Lecturer: A charged metal electrode of capacitance C and voltage V₀ rushes towards a grounded pad, and a spark starts when the gap is d. Now let a faster approach leave half that gap at the start of the spark, with C, V₀ and the gas pressure p unchanged. What happens to the peak current and to the fall time T, in which the voltage drops from nine tenths to one tenth of V₀?

Student: Spark resistance is proportional to length. Half the gap, half the resistance, twice the current.

Lecturer: That holds at equal current history. The Rompe-Weizel resistance is

R = d/√(2(a/p)J), with J(t) = ∫ i² dt′ from −∞ to t,

where a is the spark constant. Is J the same in both gaps when V has fallen to the same value?

Student: I have no reason to think otherwise.

Lecturer: Energy gives you one. Our premises are that the capacitor discharges through the spark alone, without inductance, other resistance or recharging, and that C, d, p and a stay constant during the discharge. The current i = −C dV/dt is positive, and V → V₀, J → 0 as t → −∞. The spark absorbs i²R dt = R dJ, so

C(V₀² − V²)/2 = ∫ R dJ = d√(2(p/a)J).

At a given V the left side is the same for both gaps. Half the d therefore means twice the √J.

Student: So the conductance G = √(2(a/p)J)/d doubles through √J and doubles again through d. Four times the current at every voltage? Then four times the charge flows, which is impossible.

Lecturer: The charge is CV₀ in both cases. Four times the current removes it in a quarter of the time.

Student: Then let me double C instead, at the old gap and the same V₀. A larger capacitor takes longer, by the RC rule.

Lecturer: The RC rule with fixed R, yes. Here twice the energy has been released at each V, so √J and G double. The current doubles, C/G is unchanged, and so is T.

Student: And if C doubles on the isolated electrode before the spark, so that its charge Q is fixed? I'd still say more current.

Lecturer: Less. V₀ = Q/C halves. Compare at equal V/V₀: the released energy scales as Q²/C and halves, so G halves. The voltage driving the current halves too. The peak falls to a quarter, and the same charge needs four times as long.

Student: Last one: double the pressure, all else as at first.

Lecturer: At a given V the energy fixes √(pJ), so J halves. G depends on √(J/p), so it halves as well. Half the peak, twice the time.

Student: Four predictions without solving anything. Now show me the calculation.

Lecturer: Solve the energy relation for √J and insert it in G:

G = aC(V₀² − V²)/(2pd²)
i = GV = aCV(V₀² − V²)/(2pd²).

Setting di/dV = 0 gives V² = V₀²/3, hence V = V₀/√3 and

i_peak = aCV₀³/(3√3 pd²).

For the time, insert dV/dt = −i/C in the derivative of V²:

d(V²)/dt = −k V²(1 − V²/V₀²), with k = aV₀²/(pd²).

This is a logistic law for V². With t = 0 placed at V² = V₀²/2, its solution is

V² = V₀²/(1 + exp(kt)).

Thus kt = ln(V₀²/V² − 1), and

T = [ln(V₀²/V₂² − 1) − ln(V₀²/V₁² − 1)]/k,

where V₁ is nine tenths and V₂ one tenth of V₀.

Student: Numbers, please.

Lecturer: Take a model gap with an assumed spark constant a = 10 Pa m²/(V² s). The starting conditions are d = 0.2 mm, C = 10 pF, V₀ = 1000 V and p = 100 kPa. Each change below starts from these.

Start: i_peak = 4.81 A, T = 2.42 ns
Gap halved: 19.2 A, 0.605 ns
C doubled, V₀ fixed: 9.62 A, 2.42 ns
C doubled, Q fixed: 1.20 A, 9.67 ns
Pressure doubled: 2.41 A, 4.84 ns

Student: The two capacitance lines move the peak in opposite directions.

Lecturer: The formula shows why. At fixed V₀ the peak goes as C. At fixed Q, substituting V₀ = Q/C turns CV₀³ into Q³/C². Before you predict the effect of a larger capacitance, state whether voltage or charge is held.

The capacitance C is varied in the plot of the peak current, with a = 10 Pa m²/(V² s), d = 0.2 mm and p = 100 kPa held fixed. One curve keeps V₀ = 1000 V and rises in proportion to C; the other keeps the starting charge Q = 10 nC and falls as 1/C². They cross at the starting capacitance of 10 pF, where both describe the same spark.

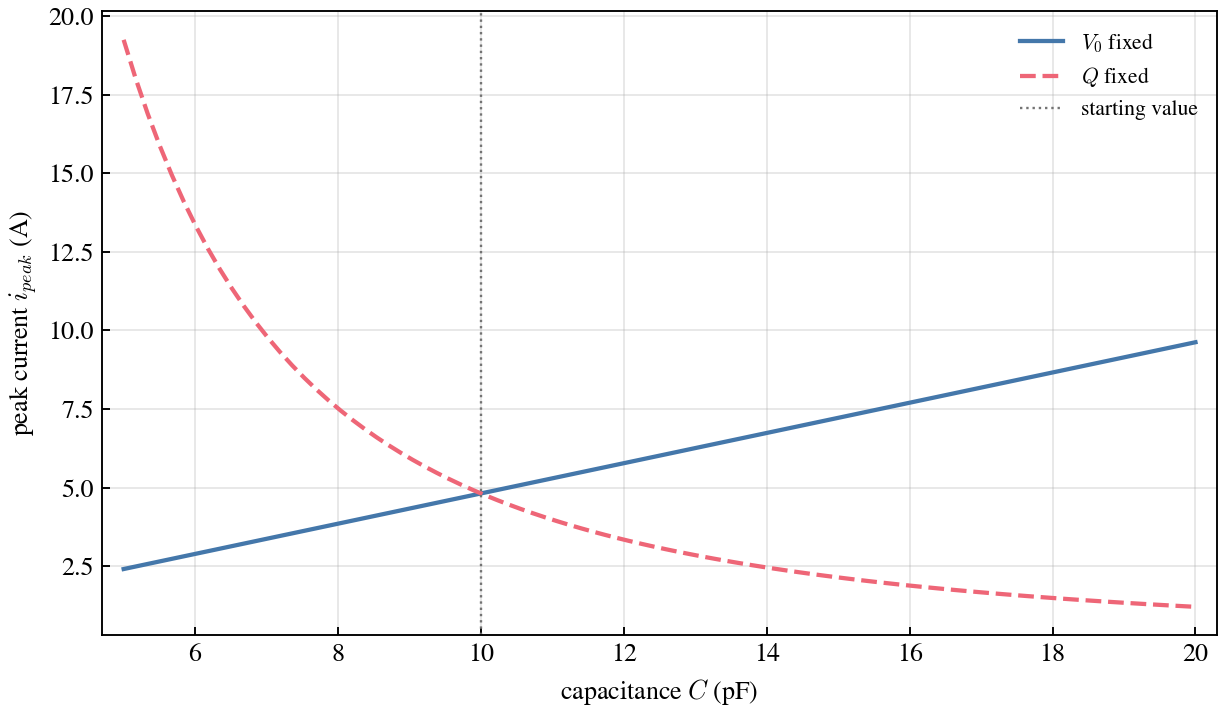

Student: And for the faster approach, the peak goes as 1/d², not 1/d.

Lecturer: Yes: one factor 1/d from the length of the spark, and one from the larger √J at the same released energy.